# Drying time of flux solvent under a low-standoff component

## Results

A solvent fills a gap of height $h$ between a board and a component and evaporates from the open rim inward. If its dilute vapour leaves by quasi-steady diffusion through the emptied part of the gap, drying is complete after

$$t_0=\frac{\rho R^2}{4Dc_s}\quad\text{(disc of radius }R),\qquad t_0=\frac{\rho L^2}{2Dc_s}\quad\text{(long strip of half-width }L).\tag{1}$$

Here $\rho$ is the mass density of the liquid, $D$ the diffusivity of its vapour in air and $c_s$ the mass concentration of the saturated vapour. The gap height does not enter. Both forms read $t_0=\rho\ell^2/(2nDc_s)$, with $n=2$, $\ell=R$ for the disc and $n=1$, $\ell=L$ for the strip.

Each row of the table changes one premise and gives the resulting drying time $t_d$. The first row concerns a rectangle of half-sides $L$ and $W$, referred to the strip, and its crossover is where the two leading asymptotes meet. In the other rows the crossover is where $t_d$ is twice or half $t_0$.

| Parameter | $t_d/t_0$ | Small parameter | Large parameter | Crossover |
|---|---|---|---|---|
| $A=W/L$ | $g(A)$, Eq. (6) | $A^2[1-\frac{64}{\pi^3}e^{-(\pi/2)/A}]$ | $1-\frac{64}{\pi^3}e^{-\pi A/2}$ | 1 |
| $\varepsilon=c_s/\rho$ | from $1-\varepsilon$ to 1 | $1-2\varepsilon/3$ (strip) | same bounds | none for $\varepsilon<\frac{1}{2}$ |
| $x_s=p_s/p$ | $-x_s/\ln(1-x_s)$ | $1-x_s/2$ | $-1/\ln(1-x_s)$ as $x_s\to1$ | 0.797 |
| $\mathrm{Bi}=k\ell/D$ | $1+2/\mathrm{Bi}$ | $t_d\propto\ell/k$ | $t_d\to t_0$ | 2 |
| $\mathrm{Da}=k_i\ell/D$ | $1+2n/\mathrm{Da}$ | $t_d\propto\ell/k_i$ | $t_d\to t_0$ | $2n$ |
| $h/h_K$ | $1+h_K/h$ | $t_d\propto\ell^2/h$ | $t_d\to t_0$ | 1 |
| $h/h_\gamma$ | $e^{h_\gamma/h}$ | exponential in $1/h$ | $1+h_\gamma/h$ | $1/\ln2$ |

The pressures $p_s$ and $p$ are the saturation and total pressures. The coefficients $k$ and $k_i$ describe mass transfer at the rim and at the liquid front. The lengths $h_K$ and $h_\gamma$, defined below, measure wall collisions and meniscus curvature.

## Premises and dimensional analysis

Equation (1) rests on four premises.

1. A pure liquid at rest initially fills the gap between flat, impermeable walls, with $h\ll\ell$. Temperature $T$ and gas pressure $p$ are uniform. The front spans the gap, keeps the symmetry of the footprint and leaves no film.
2. The vapour is a dilute ideal gas of molecular mass $m$. Its concentration $c$ is uniform across the gap, and it diffuses with constant $D$ through gas at rest.
3. The vapour stored in the gap is omitted from the mass balance, so that $\nabla^2c=0$ in the emptied region.
4. At the front $c=c_s=p_sm/(k_BT)$, where $k_B$ is the Boltzmann constant. At the rim $c=0$.

The six quantities $t_d,\ell,h,D,c_s,\rho$ contain three dimensions. For a given footprint shape the Buckingham theorem therefore gives

$$\frac{Dt_d}{\ell^2}=F\!\left(\varepsilon,\frac h\ell\right).$$

The amount of liquid and the cross-section for diffusion are both proportional to $h$, which cancels from the mass balance. Under premise 3 the front speed is $D|\nabla c|/\rho$ with $c\propto c_s$, so the material properties enter through $Dc_s/\rho=\varepsilon D$. Hence $F\propto1/\varepsilon$ and $t_d\propto\rho\ell^2/(Dc_s)$, with a numerical factor set by the shape.

## Proof for the disc and the strip

Let the liquid occupy $r<a(t)$. The harmonic profile that meets premise 4 is $c=c_s\ln(R/r)/\ln(R/a)$. It carries the mass flow $2\pi hDc_s/\ln(R/a)$, which equals the loss $-2\pi ah\rho\dot a$ of liquid:

$$-\rho a\dot a=\frac{Dc_s}{\ln(R/a)}.\tag{2}$$

Integration from $a=R$, with the remaining fraction $q=a^2/R^2$, gives

$$t=\frac{\rho}{Dc_s}\int_a^R r\ln\frac Rr\,dr=\frac{\rho R^2}{4Dc_s}\,(1-q+q\ln q).\tag{3}$$

The limit $q\to0$ is the first form of Eq. (1). In the strip the liquid occupies $|y|<a$ and the profile is linear, so $-\rho\dot a=Dc_s/(L-a)$. Then $t=\rho(L-a)^2/(2Dc_s)$, and $a=0$ gives the second form.

**Early and late stages.** Write $\tau=t/t_0$, and let $w$ be the evaporated fraction. The strip obeys $w=\sqrt\tau$ throughout. For the disc $w=1-q$, and Eq. (3) expands as $\tau=w^2/2+w^3/6+\dots$, whose inverse is

$$w=\sqrt{2\tau}-\frac{\tau}{3}+\dots$$

Near the end, put $\Lambda=-\ln(1-\tau)$. Iterating $q=(1-\tau)/(1-\ln q)$ for large $\Lambda$ gives

$$q\simeq\frac{1-\tau}{\Lambda+\ln\Lambda+1}.$$

Half of the liquid has left the disc at $\tau=(1-\ln2)/2$, or 0.153, and the strip at $\tau=1/4$.

## Footprint shape and stored vapour

For any bounded footprint,

$$t_d=\frac{\rho\,\varphi_{\max}}{Dc_s},\qquad-\nabla^2\varphi=1,\qquad\varphi=0\text{ on the rim}.\tag{4}$$

Including the stored vapour, with the gas still at rest, lowers this time by at most the fraction $\varepsilon$.

To prove both statements, extend $c$ into the liquid with the value $c_s$. Let $M$ be the solvent mass per volume, equal to $\rho$ in the liquid and to $c$ in the gas. The conservation law $\partial_tM=D\nabla^2c$ then contains both the diffusion equation and, through the kink of $c$, the balance at the front. Define $U=\int_0^t(c_s-c)\,dt'$. Integration over time gives $D\nabla^2U=\rho-M$, with $U=c_st$ on the rim. At $t=t_d$ no liquid remains, so $U=c_st_d-V$, where

$$-D\nabla^2V=\rho-c,\qquad V=0\text{ on the rim}.$$

The maximum principle gives $0\le c\le c_s$, hence $U\ge0$. At the last point to dry $U=0$. It follows that $c_st_d=V_{\max}$. Dropping the stored vapour from the source gives $V=\rho\varphi/D$ and Eq. (4). Keeping it puts the source between $\rho-c_s$ and $\rho$, and the maximum principle yields

$$1-\varepsilon\le\frac{Dc_s\,t_d}{\rho\,\varphi_{\max}}\le1.\tag{5}$$

The functions $\varphi=(R^2-r^2)/4$ and $\varphi=(L^2-y^2)/2$ reproduce Eq. (1).

For the strip, $DV_{\max}=\int_0^L(L-y)(\rho-c)\,dy$. Inserting the lowest-order final profile $c=c_s(1-y/L)$ gives $\rho L^2/2-c_sL^2/3$, so $t_d/t_0=1-2\varepsilon/3$ to first order.

**Rectangle.** For $|y|<L$, $|z|<W$ and $\kappa_j=(j+\frac{1}{2})\pi/L$,

$$\varphi=\frac{L^2-y^2}{2}-\frac{16L^2}{\pi^3}\sum_{j=0}^\infty\frac{(-1)^j\cos\kappa_jy\,\cosh\kappa_jz}{(2j+1)^3\cosh\kappa_jW}.$$

Each term of the sum is harmonic, and at $z=\pm W$ the sum is the cosine series that cancels the parabola. The maximum lies at the centre, so the ratio to the strip time is

$$g(A)=1-\frac{32}{\pi^3}\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)^3\cosh[(2j+1)\pi A/2]}.\tag{6}$$

For large $A$ the term $j=0$ gives $g\simeq1-(64/\pi^3)e^{-\pi A/2}$. Exchanging the sides gives $g(A)=A^2g(1/A)$, which supplies the small-$A$ form. A square has $g$ = 0.589, and a rectangle with $A$ = 2 has $g$ = 0.911.

## Concentrated vapour

At finite mole fraction $x$ the vapour drives a bulk flow, the Stefan flow. Take zero air flux and keep the uniform pressure and the quasi-steady state, with $x_s<1$. Fick's law for the vapour mass flux is then $\mathbf J=-(c_s/x_s)D\nabla x+x\mathbf J$, or

$$\mathbf J=-\frac{c_s}{x_s}D\nabla\psi,\qquad\psi=-\ln(1-x).$$

Since $\nabla\cdot\mathbf J=0$, the function $\psi$ is harmonic. The dilute problem returns with $c_s$ replaced by $-(c_s/x_s)\ln(1-x_s)$, so for every footprint the time is multiplied by

$$f(x_s)=\frac{x_s}{-\ln(1-x_s)}=1-\frac{x_s}{2}-\frac{x_s^2}{12}-\dots\tag{7}$$

Near boiling, with $\delta=1-x_s$, this is $f=(1-\delta)/\ln(1/\delta)$: a logarithmic decrease with relative correction $-\delta$. The root of $f=1/2$ is $x_s$ = 0.797.

## Resistances at the rim and the front

Return to dilute vapour and relax premise 4. Let the flux through the rim be $kc$. Let the flux leaving the front be $k_i(c_s-c)$, with the Hertz–Knudsen coefficient $k_i=\alpha\bar v/4$. Here $\alpha$ is the evaporation coefficient and $\bar v=\sqrt{8k_BT/(\pi m)}$ the mean molecular speed. The same mass flow crosses the front, the gap and the rim, so their resistances add. For the disc and the strip respectively,

$$-\rho a\dot a=\frac{c_s}{\dfrac{\ln(R/a)}{D}+\dfrac1{kR}+\dfrac1{k_ia}},\qquad-\rho\dot a=\frac{c_s}{\dfrac{L-a}{D}+\dfrac1k+\dfrac1{k_i}}.$$

Integration over $a$ from 0 to $\ell$ gives

$$t_d=\frac{\rho}{c_s}\left(\frac{\ell^2}{2nD}+\frac{\ell}{nk}+\frac{\ell}{k_i}\right)=t_0\left(1+\frac{2}{\mathrm{Bi}}+\frac{2n}{\mathrm{Da}}\right).\tag{8}$$

Taken one at a time, the added terms equal $t_0$ at the Biot number Bi = 2 and the Damköhler number $\mathrm{Da}=2n$. Below these values the time tends to a linear law in $\ell$, and gap diffusion supplies the relative corrections $\mathrm{Bi}/2$ and $\mathrm{Da}/(2n)$.

## Dependence on gap height

Three additions to the model bring $h$ back into the drying time.

**Spreading outside the rim.** Assume that the vapour diffuses through quarter-cylindrical shells in the corner between the board and the side of the component. The shells run from the radius $2h/\pi$, whose arc length is $h$, to a larger radius $b\ll\ell$ where $c=0$. Their resistances add to

$$\frac1k=\frac{2h}{\pi D}\int_{2h/\pi}^{b}\frac{dr}{r},\qquad\text{so}\qquad\frac{2}{\mathrm{Bi}}=\frac{4h}{\pi\ell}\ln\frac{\pi b}{2h}.\tag{9}$$

This correction vanishes as $h\to0$.

**Wall collisions.** Assume that the diffusivity $D_h$ inside the gap follows the interpolation $1/D_h=1/D+3/(\bar vh)$. The gap term of Eq. (8) is then multiplied by $1+h_K/h$, with $h_K=3D/\bar v$. For $h\ll h_K$ that term tends to $3\rho\ell^2/(2n\bar vhc_s)$, with relative correction $h/h_K$.

**Meniscus curvature.** Treat the liquid as an incompressible continuum of surface tension $\gamma$ and contact angle $\theta<\pi/2$, and take the meniscus curvature as $2\cos\theta/h$. The Kelvin equation replaces $c_s$ by $c_se^{-h_\gamma/h}$, where

$$h_\gamma=\frac{2\gamma\cos\theta}{k_BT}\,\frac{m}{\rho}.$$

The time grows by $e^{h_\gamma/h}$, which is $1+h_\gamma/h$ to first order. The time is doubled at $h=h_\gamma/\ln2$.

Inserting all three in Eq. (8), with Bi and Da still defined by $D$, gives for dilute vapour

$$\Phi(h)=\frac{t_d}{t_0}=e^{h_\gamma/h}\left(1+\frac{h_K}{h}+\frac{4h}{\pi\ell}\ln\frac{\pi b}{2h}+\frac{2n}{\mathrm{Da}}\right).\tag{10}$$

Independence of gap height thus holds in the range where $h\gg h_K$, $h\gg h_\gamma$ and $h\ln(\pi b/2h)\ll\ell$.

## Numbers for a model of terpineol at 180 °C

A bottom-terminated package is represented by a disc with $R$ = 5 mm and $h$ = 25 µm, in air at 100 kPa. The solvent has the molecular mass of terpineol, C₁₀H₁₈O, which is 154.25 amu. The remaining parameters are assumed, so the results belong to this model solvent:

- liquid density $\rho$ = 800 kg/m³;
- saturation pressure $p_s$ = 30 kPa;
- diffusivity $D$ = 0.1 cm²/s;
- wetting tension $\gamma\cos\theta$ = 0.02 N/m;
- evaporation coefficient $\alpha$ = 0.1;
- outer diffusion radius $b$ = 0.5 mm.

These give $c_s$ = 1.23 kg/m³ and $\bar v$ = 249 m/s. By Eq. (1) the disc dries in $t_0$ = 407 s. A strip with $L=R$ takes 814 s, and a square of half-side $R$ takes 480 s.

By Eq. (3) the disc loses half its liquid in 62.5 s, and a hold of 60 s removes 49 % of it. The largest disc that dries completely during that hold has a radius of 1.92 mm.

The corrections for the disc, each taken alone, are as follows.

| Effect | Parameter | Change in drying time |
|---|---|---|
| Stefan flow | $x_s$ = 0.30 | −15.9 % |
| Rim resistance | Bi = 91.1 | +2.19 % |
| Wall collisions | $h_K$ = 120 nm | +0.48 % |
| Front kinetics | Da = 3120 | +0.13 % |
| Stored vapour | $\varepsilon$ = 0.00154 | decrease of at most 0.15 % |
| Meniscus curvature | $h_\gamma$ = 2.05 nm | +0.0082 % |

Stefan flow is the largest correction and rim resistance the next. The potential $\psi$ governs the outer shells as well as the gap, so these two combine as $t_d=t_0f(x_s)(1+2/\mathrm{Bi})$, which is 350 s.

The crossover radii of Eq. (8) are $2D/k$ = 110 µm and $4D/k_i$ = 6.42 µm. Both are smaller than $b$, so at this standoff a disc with $R\gg b$ lies in the regime $t_d\propto R^2$.

As the standoff varies, the dilute factor $\Phi$ of Eq. (10) passes through a minimum of 1.024 at $h$ = 12 µm. It rises to 1.05 at $h$ = 2.7 µm, where wall collisions give the largest term of the excess, and at $h$ = 82 µm, where spreading outside the rim does.

The plot below shows the excess $\Phi-1$ against $h$ for the model disc with $R$ = 5 mm and $b$ = 0.5 mm, together with each correction of Eq. (10) taken alone. The wall-collision term falls as $1/h$ while the rim term grows, so the minimum lies near their crossing, and the total stays below a tolerance of 5 % between 2.7 and 82 µm. Front kinetics and meniscus curvature remain small parts of the total throughout the range shown.

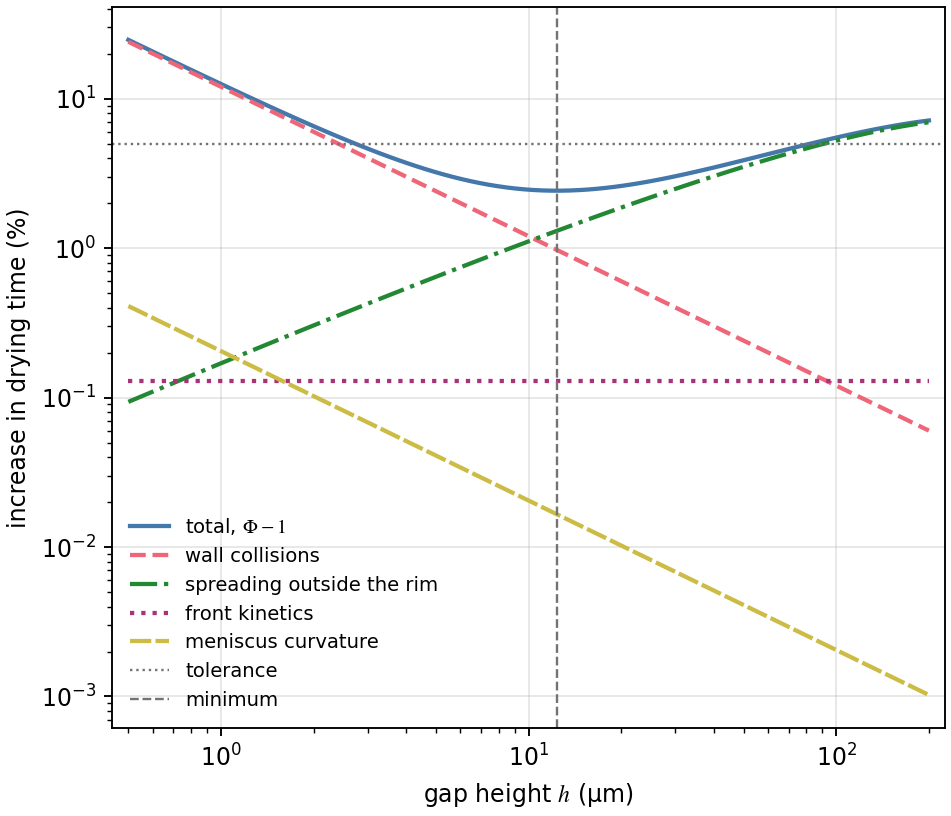

